\section*{Tensile stress produced by hydrogen loss after deposition}

\textbf{Problem.} A hydrogenated film, grown on a thick substrate by plasma-enhanced chemical vapour deposition, loses $N$ hydrogen atoms per unit volume in a later anneal. If the film were free, it would shrink isotropically by a volume $v$ for each atom lost. Its Young modulus is $Y$ and its Poisson ratio is $\nu$.

\begin{enumerate}
\item[(a)] Find the strain of the free film.
\item[(b)] Find the stress and the change of thickness of the clamped film.
\item[(c)] Confirm the stress from the elastic energy.
\item[(d)] Find the condition under which the substrate counts as thick, and the curvature that it acquires.
\item[(e)] Include a deposition stress and the heating and cooling of the anneal.
\item[(f)] Evaluate the results for a model hydrogenated carbon film annealed at $400\,^{\circ}\mathrm{C}$.
\end{enumerate}

\subsection*{Conventions and premises}

The axes $x$ and $y$ lie in the interface, and $z$ points from the substrate into the film. The film occupies $0<z<h_f$ and the substrate $-h_s<z<0$. Tensile stress and extension are positive, and repeated indices are summed. The reference state is the coated substrate before the loss, at a temperature $T_0$. The displacement $u_i$ is measured from this state, and the strain is
\begin{equation}
\varepsilon_{ij}=\frac12\left(\frac{\partial u_i}{\partial x_j}+\frac{\partial u_j}{\partial x_i}\right).
\label{eq:strain}
\end{equation}
In parts (a) to (d) the reference state is free of stress and the final state is also at $T_0$. The premises are the following.

\begin{enumerate}
\item[P1.] \emph{Loss.} $N$ is the number of hydrogen atoms removed per unit reference volume, so that a departing $\mathrm{H_2}$ molecule counts twice. It is uniform unless a depth profile is stated.
\item[P2.] \emph{Shrinkage.} Each atom lost lowers the stress-free volume by the same amount $v>0$, whatever the stress. The volume $v$ includes any rearrangement of bonds that accompanies the loss. The relative contraction is the same in all directions.
\item[P3.] \emph{Small strain.} $Nv\ll1$, and all displacement gradients are small. Strains and stresses are kept to first order in these quantities.
\item[P4.] \emph{Elasticity.} The film is isotropic and linearly elastic, with $Y>0$ and $-1<\nu<1/2$, and these constants are the same before and after the loss. The film does not creep, flow or crack.
\item[P5.] \emph{Clamping.} The film adheres without slip, and the substrate keeps the interface flat and of fixed dimensions at a given temperature.
\item[P6.] \emph{Geometry and loads.} The upper surface is free of traction, and there are no body forces. The lateral size is much larger than the thickness, and the region considered is far from the edges. There the state of the film is laterally uniform.
\end{enumerate}

\subsection*{(a) Strain of the free film}

Take a free cube of film material with edge $L$ and volume $V=L^3$. By P1 it loses $NV$ atoms, and by P2 each of them removes a volume $v$. The new volume is
\begin{equation}
V'=V-NVv=V(1-Nv).
\end{equation}
Because the shrinkage is isotropic, the cube remains a cube, with edge $L'=L(1-Nv)^{1/3}$. The binomial series gives the relative change of length,
\begin{equation}
\frac{L'-L}{L}=(1-Nv)^{1/3}-1=-\frac{Nv}{3}-\frac{(Nv)^2}{9}-\dots
\label{eq:series}
\end{equation}
The second term is the first multiplied by $Nv/3$, and P3 drops it together with the higher terms. The angles of the cube do not change, so there is no shear. The stress-free strain, or eigenstrain, is therefore
\begin{equation}
\varepsilon^{*}_{ij}=-e\,\delta_{ij},\qquad e=\frac{Nv}{3}.
\label{eq:eigen}
\end{equation}
Its trace is $-Nv$, the relative change of volume. The factor $1/3$ expresses the equal sharing of this change among three perpendicular directions.

\subsection*{(b) Stress in the clamped film}

\textbf{Step 1: constitutive law.} Stress arises from the departure of the material from its current stress-free shape. To first order successive strains add, so the total strain is the sum of the eigenstrain and an elastic strain,
\begin{equation}
\varepsilon_{ij}=\varepsilon^{*}_{ij}+\varepsilon^{\mathrm{el}}_{ij}.
\label{eq:split}
\end{equation}
By P4 the elastic part obeys Hooke's law for an isotropic solid. With \eqref{eq:eigen} this gives
\begin{equation}
\varepsilon_{ij}=\frac{1+\nu}{Y}\,\sigma_{ij}-\frac{\nu}{Y}\,\sigma_{kk}\,\delta_{ij}-e\,\delta_{ij}.
\label{eq:hooke}
\end{equation}
Setting the stress to zero returns the free shrinkage of part (a).

\textbf{Step 2: constraint.} By P5 the displacement vanishes at $z=0$, and by the lateral uniformity of P6 it is a function of $z$ alone. All derivatives with respect to $x$ and $y$ in \eqref{eq:strain} are then zero, so that throughout the film
\begin{equation}
\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{xy}=0,\qquad
\varepsilon_{zz}=\frac{du_z}{dz}.
\label{eq:clamp}
\end{equation}
The substrate thus fixes the strain in the plane and leaves the normal strain to be determined.

\textbf{Step 3: equilibrium.} Without body forces, mechanical equilibrium requires $\partial\sigma_{ij}/\partial x_j=0$. For stresses that depend on $z$ alone this reduces to
\begin{equation}
\frac{d\sigma_{xz}}{dz}=\frac{d\sigma_{yz}}{dz}=\frac{d\sigma_{zz}}{dz}=0.
\end{equation}
These three components are therefore constant through the thickness. They are the components of the traction on the upper surface, which is zero by P6. Hence, at every height,
\begin{equation}
\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0.
\label{eq:plane}
\end{equation}
Equation \eqref{eq:hooke} now gives $\varepsilon_{xz}=\varepsilon_{yz}=0$. Thus $u_x$ and $u_y$ do not vary with $z$, and they keep their interface value, zero. The $xy$ component of \eqref{eq:hooke}, with $\varepsilon_{xy}=0$, gives $\sigma_{xy}=0$.

\textbf{Step 4: stresses in the plane.} Insert \eqref{eq:clamp} and \eqref{eq:plane} into the $xx$ and $yy$ components of \eqref{eq:hooke}:
\begin{equation}
0=\frac{\sigma_{xx}-\nu\sigma_{yy}}{Y}-e,\qquad
0=\frac{\sigma_{yy}-\nu\sigma_{xx}}{Y}-e.
\label{eq:pair}
\end{equation}
Subtraction gives $(1+\nu)(\sigma_{xx}-\sigma_{yy})=0$. Since $\nu>-1$, the two stresses are equal; call their common value $\sigma_H$. Either equation then reads $(1-\nu)\sigma_H/Y=e$, or
\begin{equation}
\sigma_H=Me,\qquad M=\frac{Y}{1-\nu},
\label{eq:biaxial}
\end{equation}
where $M$ is the biaxial modulus. Substituting $e$ from \eqref{eq:eigen} gives the required result:
\begin{equation}
\boxed{\;\sigma_H=\frac{Y\,N\,v}{3(1-\nu)}\;}
\label{eq:result}
\end{equation}
Every factor on the right is positive, so the stress is tensile. The reason is contained in \eqref{eq:split}: the total strain in the plane is zero while the eigenstrain is $-e$, so the substrate holds the film stretched by an elastic strain $+e$ in both directions. The product $Nv$ is dimensionless, and $\sigma_H$ has the unit of $Y$. The film thickness does not enter.

\textbf{Step 5: thickness.} The $zz$ component of \eqref{eq:hooke}, with \eqref{eq:plane} and \eqref{eq:biaxial}, is
\begin{equation}
\varepsilon_{zz}=-\frac{2\nu\sigma_H}{Y}-e=-\frac{2\nu}{1-\nu}\,e-e.
\label{eq:ezz}
\end{equation}
The first term is the Poisson contraction caused by the tension, and the second is the free shrinkage. The strain is uniform, so integration of $du_z/dz$ across the film gives
\begin{equation}
\frac{\Delta h_f}{h_f}=-\frac{1+\nu}{1-\nu}\,\frac{Nv}{3}.
\label{eq:thick}
\end{equation}
The displacement $u_x=u_y=0$, $u_z=\varepsilon_{zz}z$ and the stresses found above satisfy the constitutive law, equilibrium and both boundary conditions, so the solution is complete.

As the area is fixed, \eqref{eq:thick} is also the relative change of volume of the clamped film. It differs from the free value $-Nv$ by the elastic dilatation $2(1-2\nu)\sigma_H/Y$, which vanishes as $\nu\to1/2$. Eliminating $Nv$ between \eqref{eq:result} and \eqref{eq:thick} expresses the stress through the thinning:
\begin{equation}
\sigma_H=-\frac{Y}{1+\nu}\,\frac{\Delta h_f}{h_f}.
\label{eq:thinning}
\end{equation}

\textbf{Step 6: loss that varies with depth.} Steps 1 to 4 involve no derivative of $e$. If $N$ is a function of $z$, they hold at each height, and \eqref{eq:result} gives the local stress in terms of the local loss. The force per unit width carried by the film is then
\begin{equation}
\int_0^{h_f}\sigma_H(z)\,dz=\frac{Yv}{3(1-\nu)}\int_0^{h_f}N(z)\,dz.
\end{equation}
It is fixed by the number of atoms lost per unit area, whatever the shape of the profile. Equation \eqref{eq:result} therefore also relates the thickness averages of stress and loss.

\subsection*{(c) Check by the elastic energy}

The Lam\'e constants of the film are
\begin{equation}
\lambda=\frac{Y\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{Y}{2(1+\nu)}.
\end{equation}
For an elastic strain $a$ along both $x$ and $y$, an elastic strain $c$ along $z$ and no shear, the energy per unit volume of an isotropic linear solid is
\begin{equation}
f=\frac{\lambda}{2}(2a+c)^2+\mu\,(2a^2+c^2).
\label{eq:energy}
\end{equation}
No force does work on the upper surface, so in equilibrium $c$ minimises $f$ at the given $a$:
\begin{equation}
\frac{\partial f}{\partial c}=\lambda(2a+c)+2\mu c=0,\qquad
c=-\frac{2\lambda a}{\lambda+2\mu}=-\frac{2\nu}{1-\nu}\,a.
\end{equation}
This is a minimum, because the second derivative $\lambda+2\mu=Y(1-\nu)/[(1+\nu)(1-2\nu)]$ is positive by P4. With $2a+c=2a(1-2\nu)/(1-\nu)$, equation \eqref{eq:energy} becomes
\begin{equation}
f_{\min}=\frac{Ya^2\left[2\nu(1-2\nu)+(1-\nu)^2+2\nu^2\right]}{(1+\nu)(1-\nu)^2}=Ma^2,
\end{equation}
since the square bracket equals $1-\nu^2$. An increase $da$ in both directions of the plane takes the work $2\sigma\,da$ per unit volume, where $\sigma$ is the stress in the plane. Equating this work to $df_{\min}$ gives
\begin{equation}
\sigma=\frac12\,\frac{df_{\min}}{da}=Ma.
\label{eq:general}
\end{equation}
The clamped film has $a=e$, which reproduces \eqref{eq:result}, and its total normal strain $c-e$ reproduces \eqref{eq:ezz}. Equation \eqref{eq:general} holds for any equal biaxial elastic strain $a$ with $\sigma_{zz}=0$, and it is used in that form below.

\subsection*{(d) Meaning of a thick substrate}

Keep the adhesion of P5, but let the substrate deform. It is taken to be isotropic and linearly elastic, with constants $Y_s$ and $\nu_s$ and biaxial modulus $M_s=Y_s/(1-\nu_s)$, and it has no eigenstrain. The coated plate carries no external load. Its lateral size is much larger than $h_s+h_f$, and its deflection is small compared with $h_s$. The loss $N$ is uniform, and the lateral uniformity of P6 now applies to strain and stress. Try the displacement
\begin{equation}
u_x=(\varepsilon_0-\kappa z)\,x,\qquad
u_y=(\varepsilon_0-\kappa z)\,y,\qquad
u_z=\frac{\kappa}{2}(x^2+y^2)+w(z).
\end{equation}
Here $\varepsilon_0$ is the strain of the interface and $\kappa$ is the curvature, positive when the film lies on the concave side. By \eqref{eq:strain} all shear strains vanish, and $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_0-\kappa z$. The continuous function $w(z)$ is chosen to make $\sigma_{zz}=0$ in each layer. Equation \eqref{eq:general} then gives the stress in the plane:
\begin{equation}
\sigma(z)=
\begin{cases}
M_s(\varepsilon_0-\kappa z), & -h_s<z<0,\\
M(\varepsilon_0-\kappa z+e), & 0<z<h_f.
\end{cases}
\label{eq:layers}
\end{equation}
This field satisfies equilibrium and leaves both faces free of traction. By Saint-Venant's principle, the free edge acts on the distant interior through its resultants: the force and the moment per unit length must vanish,
\begin{equation}
\int_{-h_s}^{h_f}\sigma\,dz=0,\qquad \int_{-h_s}^{h_f}\sigma\,z\,dz=0.
\end{equation}
Define $m=M/M_s$, $\eta=h_f/h_s$ and $K=\kappa h_s$. Integrate \eqref{eq:layers}, and divide the first condition by $M_sh_s$ and the second by $-M_sh_s^2$:
\begin{equation}
\begin{aligned}
(1+m\eta)\,\varepsilon_0+\tfrac12(1-m\eta^2)\,K&=-m\eta\,e,\\
\tfrac12(1-m\eta^2)\,\varepsilon_0+\tfrac13(1+m\eta^3)\,K&=\tfrac12 m\eta^2 e.
\end{aligned}
\end{equation}
The determinant of this pair is $D/12$, with
\begin{equation}
D=1+4m\eta+6m\eta^2+4m\eta^3+m^2\eta^4.
\end{equation}
It is positive, and Cramer's rule gives
\begin{equation}
\varepsilon_0=-\frac{m\eta\,(4+3\eta+m\eta^3)}{D}\,e,\qquad
\kappa=\frac{6m\eta\,(1+\eta)}{D}\,\frac{e}{h_s}.
\label{eq:solution}
\end{equation}
The film stress in \eqref{eq:layers} is linear in $z$, so its mean $\bar\sigma$ is its value at $z=h_f/2$:
\begin{equation}
\bar\sigma=M\left(e+\varepsilon_0-\frac{K\eta}{2}\right)=\sigma_H\,\frac{1+m\eta^3}{D}.
\label{eq:mean}
\end{equation}
The yielding of the substrate thus lowers the stress by the fraction
\begin{equation}
\delta=1-\frac{\bar\sigma}{\sigma_H}=\frac{4m\eta+6m\eta^2+3m\eta^3+m^2\eta^4}{D}=4m\eta+O(\eta^2),
\label{eq:relief}
\end{equation}
where the expansion is at fixed $m$. The clamped result \eqref{eq:result} is recovered as $\eta\to0$. Sufficient conditions for a thick substrate are therefore
\begin{equation}
h_f\ll h_s,\qquad 4Mh_f\ll M_sh_s.
\label{eq:conditions}
\end{equation}
Under these conditions the curvature in \eqref{eq:solution} reduces to Stoney's relation,
\begin{equation}
\kappa=\frac{6\,\sigma_Hh_f}{M_sh_s^2}=\frac{2Y\,Nv\,h_f}{(1-\nu)\,M_sh_s^2}.
\label{eq:stoney}
\end{equation}
It is positive, so hydrogen loss bends the plate towards a shape with the film on the concave side.

\subsection*{(e) Deposition stress and thermal cycle}

Return to the thick substrate, and let the film carry a uniform, equal biaxial stress $\sigma_0$ in the reference state. By \eqref{eq:general} its elastic strain in the plane is then $\sigma_0/M$. Let $\alpha_f$ and $\alpha_s$ be the linear expansion coefficients of film and substrate. These coefficients and the elastic constants are taken as independent of temperature and hydrogen content, and P3 and P4 are taken to hold throughout the cycle.

At a temperature $T$ the substrate imposes the strain $\alpha_s(T-T_0)$ in the plane. The stress-free dimensions of the film have meanwhile changed by the strain $\alpha_f(T-T_0)-e$. By \eqref{eq:split} the difference of these two is added to the elastic strain, and \eqref{eq:general} gives
\begin{equation}
\sigma(T,N)=\sigma_0+M(\alpha_s-\alpha_f)(T-T_0)+\frac{YNv}{3(1-\nu)}.
\end{equation}
The thermal term cancels between two states at the same temperature. In particular, after cooling to $T_0$,
\begin{equation}
\sigma_{\mathrm{final}}=\sigma_0+\frac{YNv}{3(1-\nu)}.
\label{eq:final}
\end{equation}
Equation \eqref{eq:result} is thus the \emph{gain} in stress, and the anneal temperature affects this gain through $N$. By linearity, \eqref{eq:thick} and \eqref{eq:stoney} likewise give the changes of thickness and curvature. A film deposited in compression, $\sigma_0<0$, ends in tension if the loss exceeds
\begin{equation}
N_c=-\frac{3(1-\nu)\,\sigma_0}{Yv}.
\label{eq:critical}
\end{equation}
The results for stress and thickness hold under P1 to P6, with the substrate thick in the sense of \eqref{eq:conditions} and with the constant coefficients assumed in this part. For the change of curvature, the elastic substrate of part (d) replaces the flat interface of P5, and the premises of that part are required as well, with the total deflection, including that due to $\sigma_0$, small compared with $h_s$.

\subsection*{(f) Numerical illustration: a hydrogenated carbon film}

A film of thickness $h_f=200\ \mathrm{nm}$ lies on a disc of thickness $h_s=0.5\ \mathrm{mm}$ and radius $r=25\ \mathrm{mm}$. It is held at $400\,^{\circ}\mathrm{C}$, that is at $T_a=673.15\ \mathrm{K}$, for $t_a=600\ \mathrm{s}$ and then cooled to $T_0$.

The film is a model system that obeys the premises above, and all the results below belong to this model. Its assumed parameters are $Y=100\ \mathrm{GPa}$, $\nu=0.25$, $v=0.004\ \mathrm{nm^3}$ and $\sigma_0=-300\ \mathrm{MPa}$. For the substrate, $Y_s=150\ \mathrm{GPa}$ and $\nu_s=0.25$ are assumed.

\textbf{Hydrogen lost.} Assume a density $N_0=5\ \mathrm{nm^{-3}}$ of releasable hydrogen atoms, which are freed by a first-order process during the hold and leave the film at once. No loss is assigned to heating or cooling. The rate law is
\begin{equation}
\frac{dN}{dt}=\frac{N_0-N}{\tau},\qquad \tau=\tau_0\exp\left(\frac{E_a}{k_BT_a}\right),
\end{equation}
where $k_B$ is the Boltzmann constant, with assumed values $\tau_0=0.1\ \mathrm{ps}$ and $E_a=2.1\ \mathrm{eV}$. These give $\tau=528\ \mathrm{s}$. Integration from $N=0$ at $t=0$ yields
\begin{equation}
N=N_0\left[1-\exp(-t_a/\tau)\right]=3.40\ \mathrm{nm^{-3}}.
\label{eq:loss}
\end{equation}

\textbf{Strain and stress.} The free film would lose the fraction $Nv=1.36\,\%$ of its volume and $e=0.453\,\%$ of its length. The latter figure is also the ratio of the second term of \eqref{eq:series} to the first, and both figures are small, as P3 requires. The biaxial modulus is $M=133\ \mathrm{GPa}$, and \eqref{eq:result} gives
\begin{equation}
\sigma_H=\frac{YNv}{3(1-\nu)}=604\ \mathrm{MPa}.
\end{equation}
By \eqref{eq:thick} the thickness changes by $\Delta h_f=-1.51\ \mathrm{nm}$. Inserted into \eqref{eq:thinning}, this change returns the same stress.

\textbf{Substrate.} Here $M_s=200\ \mathrm{GPa}$, $m=0.667$ and $\eta=0.0400\,\%$. By \eqref{eq:relief} the substrate relieves the fraction $\delta=0.107\,\%$ of the stress gain, so it counts as thick. Equation \eqref{eq:stoney} gives a change of curvature $\kappa=0.0145\ \mathrm{m^{-1}}$. The corresponding deflection of the rim, $\kappa r^2/2$, is $0.906\,\%$ of $h_s$. The total deflections before and after the anneal follow with $\sigma_0$ and $\sigma_0+\sigma_H$ in place of $\sigma_H$. Both are smaller than this in magnitude, and so are small compared with $h_s$, as parts (d) and (e) require.

\textbf{Final state.} By \eqref{eq:critical} the deposition stress is cancelled at $N_c=1.69\ \mathrm{nm^{-3}}$. Solving \eqref{eq:loss} for the time shows that this loss is reached after a hold of $-\tau\ln(1-N_c/N_0)=217\ \mathrm{s}$, which is shorter than $t_a$. The model film therefore passes from compression to tension, and by \eqref{eq:final} its stress after cooling is
\begin{equation}
\sigma_{\mathrm{final}}=\sigma_0+\sigma_H=+304\ \mathrm{MPa}.
\end{equation}

Inserting the loss \eqref{eq:loss} into \eqref{eq:final} gives the stress after cooling as a function of the hold time, plotted for anneals at $380$, $400$ and $420\,^{\circ}\mathrm{C}$ with all other parameters unchanged. Each curve starts in compression at $\sigma_0=-300\ \mathrm{MPa}$ and passes into tension when $N=N_c$, which takes $217\ \mathrm{s}$ at $400\,^{\circ}\mathrm{C}$. A hotter anneal brings this crossing earlier, but the limit for complete loss, $\sigma_0+MN_0v/3=589\ \mathrm{MPa}$, is the same at every temperature.

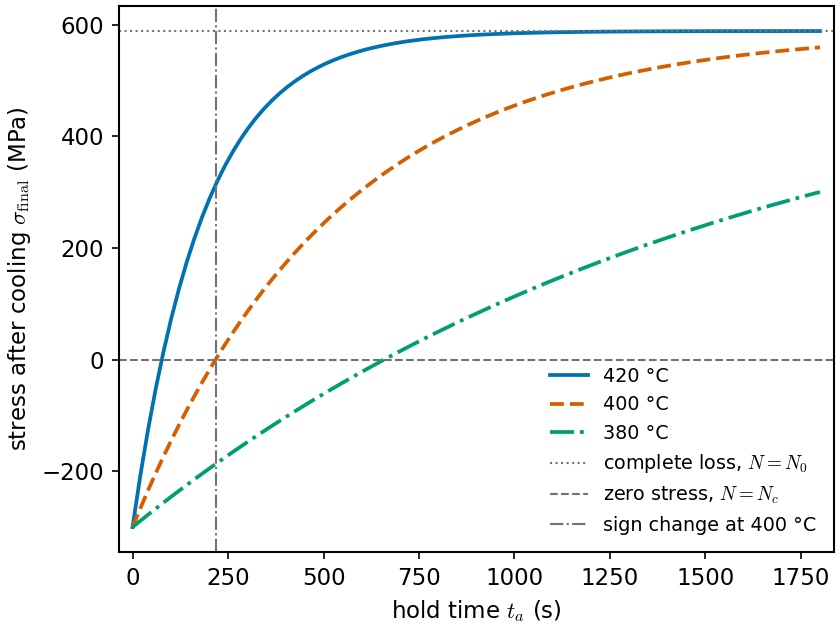

